# What are the best friction and time step for relaxing a slab by damped dynamics?

I want to relax the interlayer spacings of a ten-layer Al(100) slab by integrating Newton's equations with a friction term, using Verlet steps. My aim is to converge to the minimum as fast as possible per force evaluation. How should I choose the friction $\gamma$ and the time step $\Delta t$, given the lowest and highest vibrational frequencies, and how does the number of steps scale with them? I would like a derivation for the discrete iteration itself, and a second one by a different method as a check.

---

## Answer

For the fastest asymptotic convergence, take $\Delta t=2/\sqrt{\omega_{\max}^2+\omega_{\min}^2}$ and $\gamma=\omega_{\min}\omega_{\max}\Delta t$. For a wide spread of frequencies, this is critical damping of the softest mode, $\gamma\approx2\omega_{\min}$, with $\Delta t$ slightly below the stability limit $2/\omega_{\max}$. The number of steps is then proportional to $\omega_{\max}/\omega_{\min}$. The two derivations below give the optimum for any spread.

### Setup and statement

Let $x$ be the vector of displacements from the minimum, each multiplied by the square root of the atom's mass. Take the energy to be quadratic, $E=\tfrac12x^THx$, with gradient $g=Hx$. The eigenvalues of the symmetric matrix $H$ are the squared frequencies, $\lambda=\omega^2$. Rigid motions with zero eigenvalue are projected out. The remaining eigenvalues run from $\lambda_{\min}>0$ to $\lambda_{\max}$, and the condition number is $\kappa=\lambda_{\max}/\lambda_{\min}>1$.

Define the friction by $\ddot x+\gamma\dot x=-g$, and use central differences for both derivatives:

$$\frac{x_{n+1}-2x_n+x_{n-1}}{\Delta t^2}+\gamma\,\frac{x_{n+1}-x_{n-1}}{2\Delta t}=-g_n .$$

With $\eta=\gamma\Delta t/2$, solving for the new position gives

$$x_{n+1}=x_n-a\,g_n+b\,(x_n-x_{n-1}),\qquad a=\frac{\Delta t^2}{1+\eta},\quad b=\frac{1-\eta}{1+\eta}. \tag{1}$$

Each step costs one force evaluation. The inverse relations are

$$\Delta t^2=\frac{2a}{1+b},\qquad \eta=\frac{1-b}{1+b}. \tag{2}$$

By the *rate* I mean the asymptotic error factor per step, $\limsup_{n\to\infty}\|x_n\|^{1/n}$, for the worst starting data and in the Euclidean norm. A smaller rate means faster convergence. The claim is that the smallest rate $\rho$, and the parameters that reach it, are

$$\boxed{\rho=\frac{\sqrt\kappa-1}{\sqrt\kappa+1},\qquad a=\frac{4}{\left(\sqrt{\lambda_{\max}}+\sqrt{\lambda_{\min}}\right)^2},\qquad b=\rho^2.} \tag{3}$$

### Derivation 1: confining the characteristic roots

Along an eigenvector of $H$, the amplitude $u_n$ obeys

$$u_{n+1}=t\,u_n-b\,u_{n-1},\qquad t=1+b-a\lambda .$$

The solutions are combinations of $z^n$, where $z$ is a root of

$$p(z)=z^2-tz+b,$$

with $nz^n$ as the second solution at a double root. The rate is therefore the largest $|z|$ over all modes.

**Lemma.** For real $t$ and $b$, and $r>0$, both roots lie in the disc $|z|\le r$ if and only if

$$|b|\le r^2\qquad\text{and}\qquad |t|\le r+\frac br . \tag{4}$$

The first condition is necessary because $b$ is the product of the roots. The second says that $p(r)\ge0$ and $p(-r)\ge0$. It is necessary because a negative value at either point would put a real root beyond that point.

Conversely, suppose (4) holds. Complex roots have $|z|^2=b\le r^2$. If the roots are real and one exceeds $r$, then $p(r)\ge0$ forces the other to be at least $r$, and their product exceeds $r^2$, a contradiction. The same argument applies at $-r$, which proves the lemma.

**Lower bound.** Suppose the roots of all modes lie in a disc of radius $r$, with $0<r<1$. Apply $t\le r+b/r$ to the softest mode and $t\ge-(r+b/r)$ to the stiffest. After factorising,

$$a\lambda_{\min}\ge(1-r)\left(1-\frac br\right),\qquad a\lambda_{\max}\le(1+r)\left(1+\frac br\right). \tag{5}$$

Since $|b|/r\le r<1$, both right-hand sides are positive, so $a>0$. Dividing the second inequality by the first eliminates $a$:

$$\kappa\le\frac{1+r}{1-r}\cdot\frac{1+b/r}{1-b/r}\le\left(\frac{1+r}{1-r}\right)^2. \tag{6}$$

The last step uses the fact that the second factor increases with $b$, together with $b\le r^2$. Taking the square root and solving for $r$ gives

$$r\ge\frac{\sqrt\kappa-1}{\sqrt\kappa+1}=\rho .$$

**Equality.** For $r=\rho$ the two ends of (6) coincide, so every inequality in (5) and (6) must be an equality:

$$b=\rho^2,\qquad a\lambda_{\min}=(1-\rho)^2,\qquad a\lambda_{\max}=(1+\rho)^2 .$$

Because $1-\rho=2\omega_{\min}/(\omega_{\max}+\omega_{\min})$ and $1+\rho=2\omega_{\max}/(\omega_{\max}+\omega_{\min})$, the last two conditions give the same value, $a=4/(\omega_{\max}+\omega_{\min})^2$.

With these parameters $t$ falls linearly from $2\rho$ at $\lambda_{\min}$ to $-2\rho$ at $\lambda_{\max}$, so every mode satisfies (4) with $r=\rho$. The bound is thus attained, by one pair $(a,b)$ and no other, and (3) is proved. The softest mode has the double root $+\rho$, the stiffest has the double root $-\rho$, and each mode in between has a complex pair of modulus $\rho$.

Setting $b=0$ in the first inequality of (6) gives the corresponding bound for steepest descent with a fixed step, $r\ge(\kappa-1)/(\kappa+1)$. It is attained at $a=2/(\lambda_{\max}+\lambda_{\min})$.

### Derivation 2: the best error polynomial

This route starts from a wider class of methods and arrives at the form (1). Let $x_n-x_0$ be any linear combination of the gradients $g_0,\dots,g_{n-1}$, with scalar coefficients fixed in advance. Since $g=Hx$, induction gives

$$x_n=P_n(H)\,x_0,\qquad \deg P_n\le n,\qquad P_n(0)=1 .$$

Over all starting points and all Hessians with spectrum in $[\lambda_{\min},\lambda_{\max}]$, the worst value of $\|x_n\|/\|x_0\|$ is

$$M_n=\max_{\lambda_{\min}\le\lambda\le\lambda_{\max}}|P_n(\lambda)| .$$

**Minimising $M_n$.** Map the interval onto $[-1,1]$ by

$$y=\frac{\lambda_{\max}+\lambda_{\min}-2\lambda}{\lambda_{\max}-\lambda_{\min}} .$$

The point $\lambda=0$ goes to $y=\sigma=(\kappa+1)/(\kappa-1)>1$. Write $\sigma=\cosh\theta$ with $\theta>0$. Then

$$e^{-\theta}=\sigma-\sqrt{\sigma^2-1}=\frac{\kappa+1-2\sqrt\kappa}{\kappa-1}=\frac{\sqrt\kappa-1}{\sqrt\kappa+1}=\rho .$$

The Chebyshev polynomials satisfy $T_n(\cos\varphi)=\cos n\varphi$ and $T_n(\cosh\theta)=\cosh n\theta$. With $c_n=\cosh n\theta$, the polynomial

$$C_n(\lambda)=\frac{T_n(y)}{c_n}$$

has degree $n$ and $C_n(0)=1$. It takes its extreme values $\pm1/c_n$, with alternating signs, at $n+1$ points of the interval.

Suppose an admissible $P_n$ had $M_n<1/c_n$. Then $C_n-P_n$ would alternate in sign at those points and have $n$ zeros between them, plus another at $\lambda=0$. A polynomial of degree at most $n$ with $n+1$ zeros vanishes identically, which contradicts the supposition. Hence every method of the class obeys

$$M_n\ge\frac1{c_n}=\frac{2\rho^n}{1+\rho^{2n}}\ge\rho^n , \tag{7}$$

and none has a worst-case rate below $\rho$.

**The iteration that produces $C_n$.** Insert $T_n=c_nC_n$ and $y=\sigma-2\lambda/(\lambda_{\max}-\lambda_{\min})$ into the recurrence $T_{n+1}=2yT_n-T_{n-1}$. Using $2\sigma c_n=c_{n+1}+c_{n-1}$, one finds for $n\ge1$

$$C_{n+1}=C_n-a_n\lambda\,C_n+b_n\,(C_n-C_{n-1}),$$

$$a_n=\frac{4}{\lambda_{\max}-\lambda_{\min}}\,\frac{c_n}{c_{n+1}},\qquad b_n=\frac{c_{n-1}}{c_{n+1}} .$$

Replacing $\lambda$ by $H$ and acting on $x_0$ turns this into (1) with step-dependent coefficients. As $n\to\infty$, $c_n/c_{n+1}\to\rho$, so

$$b_n\to\rho^2,\qquad a_n\to\frac{4\rho}{\lambda_{\max}-\lambda_{\min}}=\frac{4}{(\omega_{\max}+\omega_{\min})^2}.$$

These are the parameters of (3).

**Constant coefficients keep the rate.** Use the limiting values from the first step on. Since $1+\rho^2=2\rho\sigma$, they give $1+b-a\lambda=2\rho y$. Writing $P_n=\rho^nQ_n$ reduces (1) to

$$Q_{n+1}=2y\,Q_n-Q_{n-1}.$$

Start from rest, which for central differences means $x_{-1}=x_1$. Then $(1+b)P_1=2\rho y$, so $Q_0=1$ and $Q_1=(1+\eta)y$. Here $\eta=(1-\rho^2)/(1+\rho^2)=\tanh\theta$, by (2). With $y=\cos\varphi$, the solution is

$$Q_n=\cos n\varphi+\eta\cos\varphi\,\frac{\sin n\varphi}{\sin\varphi}.$$

The inequality $|\sin n\varphi|\le n|\sin\varphi|$ gives $|Q_n|\le1+\eta n$, with equality at $y=\pm1$. Therefore

$$M_n=(1+\eta n)\,\rho^n . \tag{8}$$

The $n$-th root of (8) tends to $\rho$, the lowest rate that (7) allows. This proves the optimality of (3) a second time.

### Friction, time step and number of steps

At the optimum,

$$1+b=\frac{2(\omega_{\max}^2+\omega_{\min}^2)}{(\omega_{\max}+\omega_{\min})^2},\qquad 1-b=\frac{4\,\omega_{\max}\omega_{\min}}{(\omega_{\max}+\omega_{\min})^2}.$$

Equation (2) and $\gamma=2\eta/\Delta t$ then give

$$\boxed{\Delta t=\frac{2}{\sqrt{\omega_{\max}^2+\omega_{\min}^2}},\qquad \gamma=\frac{2\,\omega_{\min}\omega_{\max}}{\sqrt{\omega_{\max}^2+\omega_{\min}^2}}.} \tag{9}$$

These are $2/\omega_{\max}$ and $2\omega_{\min}$, each multiplied by $(1+1/\kappa)^{-1/2}$, which tends to 1 for large $\kappa$.

The value $2\omega_{\min}$ is critical damping of the softest mode: the exponents $-\gamma/2\pm\sqrt{\gamma^2/4-\omega^2}$ of the continuous motion merge at $\gamma=2\omega$. The value $2/\omega_{\max}$ is the stability boundary. Indeed, (4) with $r=1$ requires $a\lambda_{\max}\le2(1+b)$, which by (2) is $\Delta t\le2/\omega_{\max}$ for any positive friction.

To reduce the error by a factor $\varepsilon$, we need $M_n\le\varepsilon$. Expression (8) decreases with $n$, because $\eta=\tanh\theta<\theta$. For large $\kappa$, both $\theta$ and $\eta$ approach $2/\sqrt\kappa$, and (8) becomes $(1+s)e^{-s}$ with $s=2n/\sqrt\kappa$. Hence

$$n\simeq\frac s2\,\frac{\omega_{\max}}{\omega_{\min}},\qquad\text{where}\quad(1+s)\,e^{-s}=\varepsilon . \tag{10}$$

For $\varepsilon$ = 0.001, the root is $s$ = 9.23. In the same limit, steepest descent at the rate $(\kappa-1)/(\kappa+1)$ needs $n\simeq\tfrac12(\omega_{\max}/\omega_{\min})^2\ln(1/\varepsilon)$ steps.

### The ten-layer slab

Model the slab as $N$ rigid layers moving along the surface normal, with one atom of mass $m$ per layer in each surface cell. Adjacent layers are joined by springs of constant $K$, assumed to be the same at the surfaces as in the interior.

For an fcc lattice with cubic parameter $\ell$, the (100) layer spacing is $\ell/2$ and the area per atom is $\ell^2/2$. A uniform normal strain $e$ at fixed lateral dimensions gives a force per atom $C_{11}e\,\ell^2/2$. Equating this to the spring force $Ke\,\ell/2$ gives $K=C_{11}\ell$.

Take $C_{11}$ = 106.75 GPa for aluminium (compiled room-temperature value, listed by Blaschke), $m$ = 26.98 amu, and an assumed $\ell$ = 4 Å. Then $K$ = 42.7 N/m and $\omega_0=\sqrt{K/m}$ = 30.9 rad/ps. These numbers and those below belong to this spring model.

The layer displacements obey $\ddot d_j=\omega_0^2(d_{j+1}-2d_j+d_{j-1})$, with the free-surface conditions $d_0=d_1$ and $d_{N+1}=d_N$. The modes are

$$d_j\propto\cos\frac{k\pi(j-\frac12)}{N},\qquad\omega_k=2\omega_0\sin\frac{k\pi}{2N},\qquad k=0,\dots,N-1 .$$

Removing the translation $k=0$ leaves $\omega_{\min}=2\omega_0\sin(\pi/2N)$ and $\omega_{\max}=2\omega_0\cos(\pi/2N)$. Their squares add up to $4\omega_0^2$, so for $N\ge3$ equations (3) and (9) become

$$\Delta t=\frac1{\omega_0},\qquad\gamma=2\omega_0\sin\frac\pi N,\qquad\sqrt\kappa=\cot\frac{\pi}{2N},\qquad\rho=\tan\left(\frac\pi4-\frac\pi{2N}\right).$$

For ten layers, $\omega_{\min}$ = 9.66 rad/ps and $\omega_{\max}$ = 61.0 rad/ps. The optimum is $\Delta t$ = 32.4 fs and $\gamma$ = 19.1 ps⁻¹, which corresponds to $b$ = 0.528. The large-$\kappa$ forms give $2/\omega_{\max}$ = 32.8 fs and $2\omega_{\min}$ = 19.3 ps⁻¹. A time step more than 1.2 % above the optimum thus crosses the stability boundary, and the stiffest mode grows.

The table gives the number of steps after which each method, with its parameters chosen for the best asymptotic rate, guarantees an error reduction by $\varepsilon$ = 0.001. The damped count follows from (8), for the parameters (9) and a start from rest. The steepest-descent count is for the fixed step $a=2/(\lambda_{\max}+\lambda_{\min})$.

| Layers | $\omega_{\max}/\omega_{\min}$ | $\rho$ | $\gamma$ (ps⁻¹) | Damped dynamics | Steepest descent |
|---|---|---|---|---|---|
| 10 | 6.31 | 0.727 | 19.1 | 29 | 138 |
| 20 | 12.7 | 0.854 | 9.66 | 59 | 558 |
| 40 | 25.5 | 0.924 | 4.84 | 118 | 2238 |

The optimal time step of the model is independent of thickness. For thick slabs $\sqrt\kappa\simeq2N/\pi$, so the friction falls as $1/N$, the damped count grows as $N$, and the steepest-descent count grows as $N^2$.

### What each route assumes

**Both routes** assume a quadratic energy with a fixed Hessian that is positive definite once rigid motions are removed. They take the gradients to be free of noise, the values $\lambda_{\min}$ and $\lambda_{\max}$ to be known, and the coefficients to be scalars acting alike on all mass-weighted coordinates.

The conversion (9) also assumes the central difference for the velocity. With the backward difference $(x_n-x_{n-1})/\Delta t$, the relations are $a=\Delta t^2$ and $b=1-\gamma\Delta t$. The same optimum (3) then reads $\Delta t=2/(\omega_{\max}+\omega_{\min})$ and $\gamma=2\omega_{\min}\omega_{\max}/(\omega_{\max}+\omega_{\min})$, with the same large-$\kappa$ limits.

**The root argument** assumes the form (1) with constant real $a$ and $b$, and judges convergence as $n\to\infty$. It requires $\lambda_{\min}$ and $\lambda_{\max}$ to be actual eigenvalues, while the positions of the others are irrelevant. It proves that (3) is the unique best constant pair for that particular Hessian.

**The polynomial argument** allows any combination of earlier gradients with coefficients fixed in advance, and judges the worst case over the whole interval. The ends of the interval may be mere bounds on the spectrum. It proves that neither a longer memory nor a schedule of coefficients improves the worst-case rate. With the start from rest it also gives the finite-step error (8). For the ten-layer model, the schedule $a_n,b_n$ attains (7) and reaches the tolerance in 24 steps instead of 29, at the same asymptotic rate.

Damped dynamics with the constant parameters (9) stays close to this schedule and far ahead of steepest descent, as the plot of the worst-case error factor $M_n$ shows for 10 layers, where $\omega_{\max}/\omega_{\min}$ = 6.31. The schedule follows the bound $1/c_n\simeq2\rho^n$ with $\rho$ = 0.727, and damped dynamics from rest lags behind it only because (8) has the prefactor $1+\eta n$ in place of 2. Steepest descent at its best fixed step reaches the tolerance $\varepsilon$ = 0.001 only after 138 steps, well beyond the range shown.

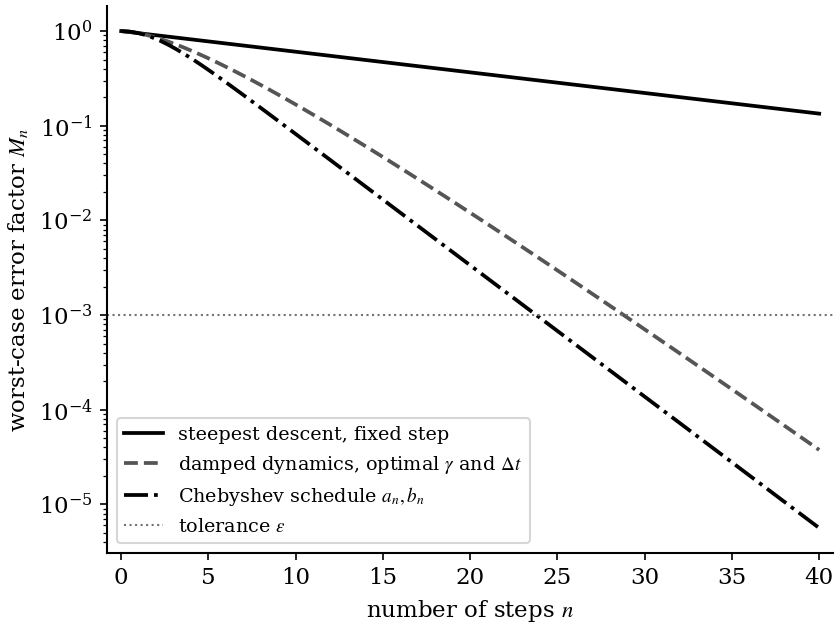

The whole-interval premise is essential to (7). The ten-layer model has nine nonzero eigenvalues $\lambda_k$, and the polynomial $\prod_k(1-\lambda/\lambda_k)$ vanishes at all of them. If all nine are known, nine gradient steps of lengths $a=1/\lambda_k$ therefore reach the minimum of that model.